The base of an npn transistor is fed with holes from contacts on both sides of a 20 µm wide emitter stripe. The holes flow sideways under the emitter and are used up on the way. Three cases, A, B and C, were calculated for a base of uniform sheet resistance at 300 K. They differ only in how the potentials of the left and right edges of the stripe are set.

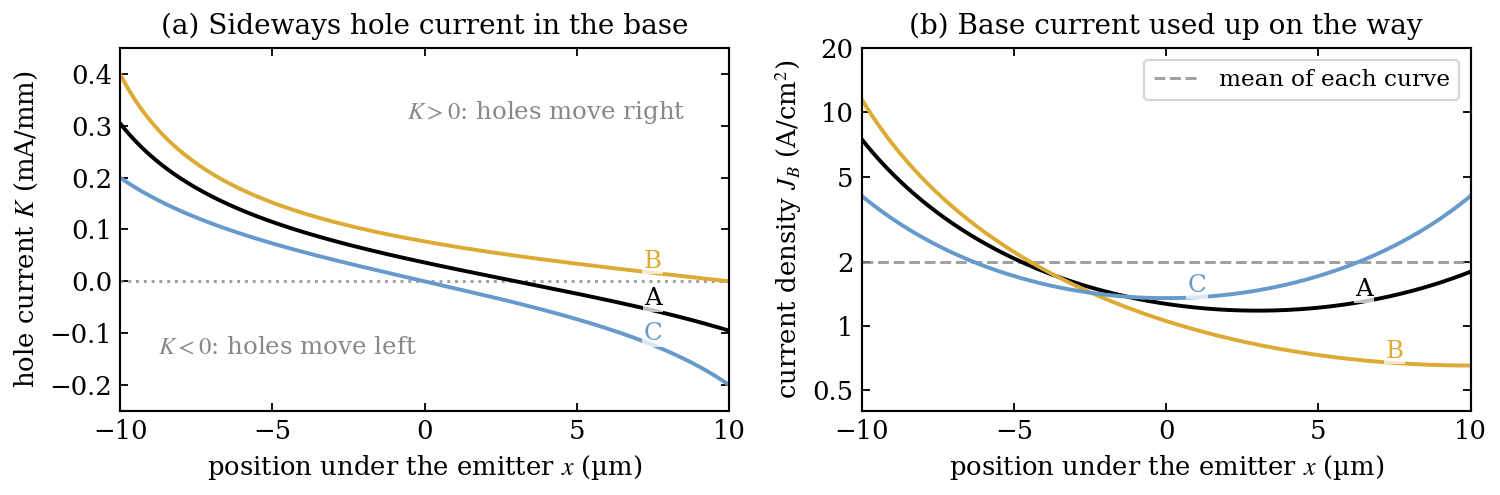

**Exercise**

The current density $J_B$ used up at a point grows with the local base potential $\phi$ as $e^{\phi/V_T}$, with $V_T = 25.85$ mV. The emitter has one potential everywhere.

1. From panel (a), find how much hole current enters at each edge in each case. Compare the totals.
2. Find where curve A has $K=0$ in panel (a), and look at the same position in panel (b). Explain what you see there.
3. In case A, which edge has the higher base potential, and by how much? Explain the direction of the holes at the other edge.
4. At this total current, what potential difference between the edges makes the right contact carry no current?

**Solution**

**1.** At the left edge, entering holes move right, so the inflow is $K$. At the right edge they move left, so the inflow is $-K$.

| Case | left (mA/mm) | right (mA/mm) | total (mA/mm) |
|---|---|---|---|
| A | 0.30 | 0.10 | 0.40 |
| B | 0.40 | 0 | 0.40 |
| C | 0.20 | 0.20 | 0.40 |

The totals agree; only the shares differ. This is why one dashed line in panel (b) serves as the mean of all three curves.

**2.** At the zero of $K$, black curve A in panel (b) has its minimum. Holes flow down the potential, and here they arrive from both sides, so $\phi$ has the bottom of a valley at this point. Since $J_B$ rises with $\phi$, it is smallest there too.

**3.** Panel (b) serves as a voltmeter, because a ratio of densities gives a potential difference. Curve A ends at about 7.5 A/cm² on the left and 1.8 A/cm² on the right:

$$\phi_\text{left}-\phi_\text{right}=V_T\ln\frac{7.5}{1.8}\approx 37\ \text{mV}.$$

The left edge is higher, yet holes still enter from the right. What counts for them is the valley, where $J_B\approx1.2$ A/cm². The right edge lies above it by

$$V_T\ln\frac{1.8}{1.2}\approx 10\ \text{mV},$$

so holes run down from this edge as well.

**4.** The right contact carries no current when the valley bottom has moved all the way to the right edge. That is the curve which reaches $K=0$ exactly at $x=10$ µm, case B. Its end values in panel (b) are about 11.5 and 0.65 A/cm²:

$$V_T\ln\frac{11.5}{0.65}\approx 74\ \text{mV}.$$

With a smaller difference, both contacts supply holes. With a larger one, the potential still falls at the right edge, and some holes leave through the right contact.